A through-silicon via is a copper pillar that carries a signal through a chip. An oxide liner separates it from the silicon, and here the current returns through a grounded ring 50 µm from the via's axis. The curves come from a circuit model: the liner is a capacitor, in series with silicon that acts as a resistor and a capacitor side by side. The silicon is taken as uniform right up to the liner, and its holes have the same mobility at every doping.

The admittance $Y$ is current divided by voltage, and $\omega=2\pi f$. Panel (a) shows the effective capacitance. The quantity in panel (b) is proportional to the energy turned into heat per cycle, at fixed voltage amplitude.

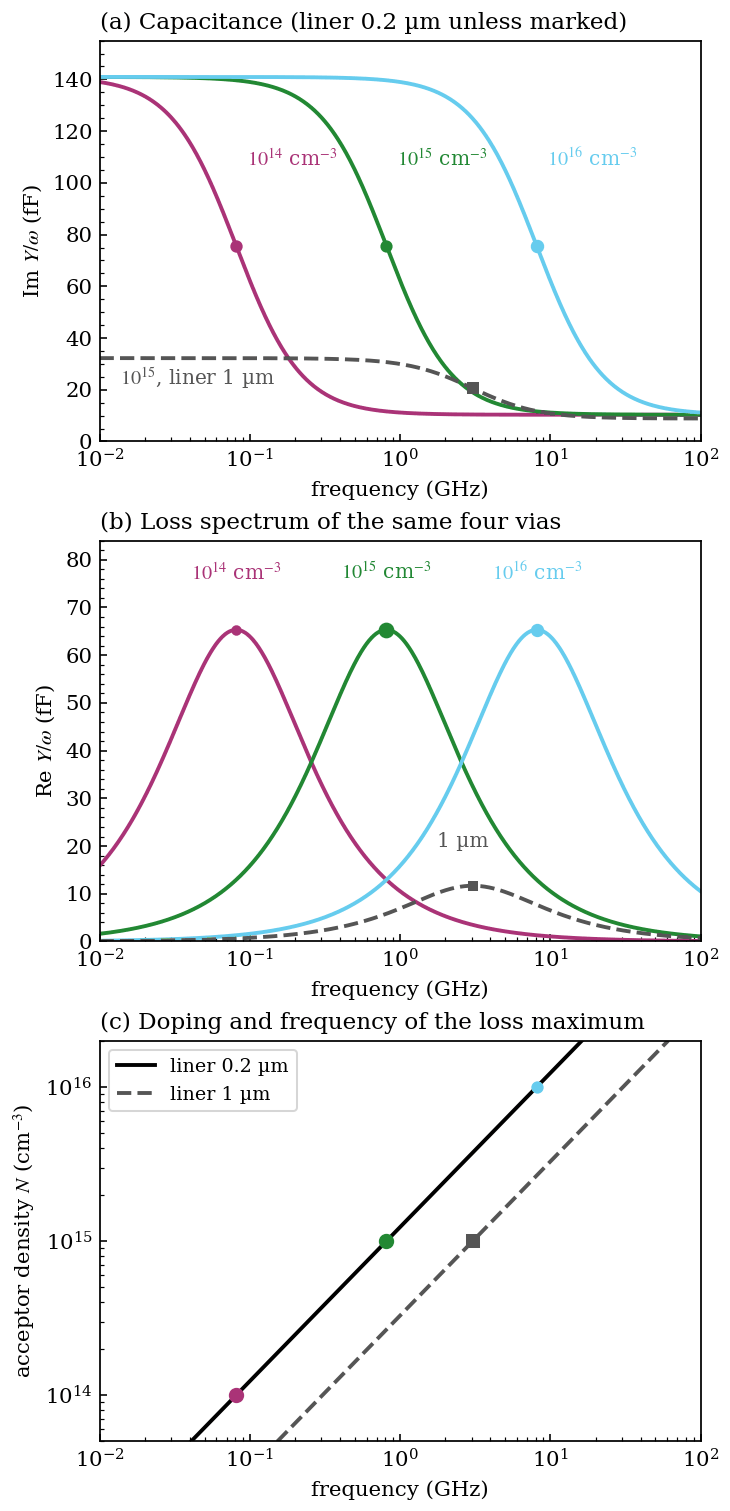

## Exercise

A fifth via has the same copper pillar and the same return ring. Its liner is either 0.2 µm or 1 µm thick, and its acceptor density $N$ is unknown. Its loss spectrum has a maximum of about 12 fF at 6 GHz.

1. Find the liner thickness and the acceptor density.
2. Find the capacitance of this via at 2 GHz. None of the drawn curves belongs to it.
3. The loss at 6 GHz is to be reduced by changing the doping alone. Compare a tenfold increase with a tenfold decrease: what happens to the loss and to the capacitance at 6 GHz?

## Solution

**1. Height first, then position.** In panel (b), the three solid peaks differ in doping but reach the same height. Doping moves the peak without making it taller or lower, so the height identifies the liner. A maximum of 12 fF matches the dashed curve: the liner is 1 µm thick.

Now use the dashed line in panel (c). At 6 GHz it gives

$$N\approx2\times10^{15}\ \text{cm}^{-3}.$$

The frequency alone would not have been enough, because the solid line offers another doping at 6 GHz.

**2. Find the matching frequency.** In panels (a) and (b), each tenfold step in doping slides the solid curve one decade to the right and leaves its shape unchanged. The reason lies in the resistance $R$ of the silicon. More holes carry more current, so $R\propto1/N$, while the capacitances depend only on dimensions and materials. Frequency and resistance enter the circuit's response together, as $\omega R$ times a capacitance. For a given liner, the response therefore depends only on

$$\frac fN.$$

The new via has twice the doping of the dashed one. Its behaviour at 2 GHz is therefore that of the dashed via at

$$2\ \text{GHz}\times\frac{1\times10^{15}}{2\times10^{15}}=1\ \text{GHz}.$$

Reading the dashed curve in panel (a) there gives a capacitance of about 30 fF.

**3. Both changes reduce the loss.** The same rule turns each new doping into a place on the dashed curves:

| New doping (cm⁻³) | Equivalent frequency on the dashed curves |
|---|---|
| $2\times10^{16}$ | $6/20=0.3$ GHz |
| $2\times10^{14}$ | $6/0.2=30$ GHz |

These two places lie one decade to either side of the dashed peak. On the logarithmic axis the peak is symmetric, so the loss is the same in both cases: about 2 fF, roughly a fifth of the maximum.

The capacitances are very different. In panel (a), the first place lies on the upper plateau, at about 32 fF, and the second near the lower one, at about 9 fF.

The heat is small for two different reasons. With heavy doping, the silicon conducts so well that almost all the voltage falls across the liner, leaving little to drive heating in the silicon. With light doping, a substantial voltage remains across the silicon, but its large resistance lets little conduction current flow. Most of the current there is displacement current, which produces no heat in this model. The loss per cycle is greatest between these limits, so making the silicon a better conductor can raise or lower it, depending on which side of the peak the via starts from.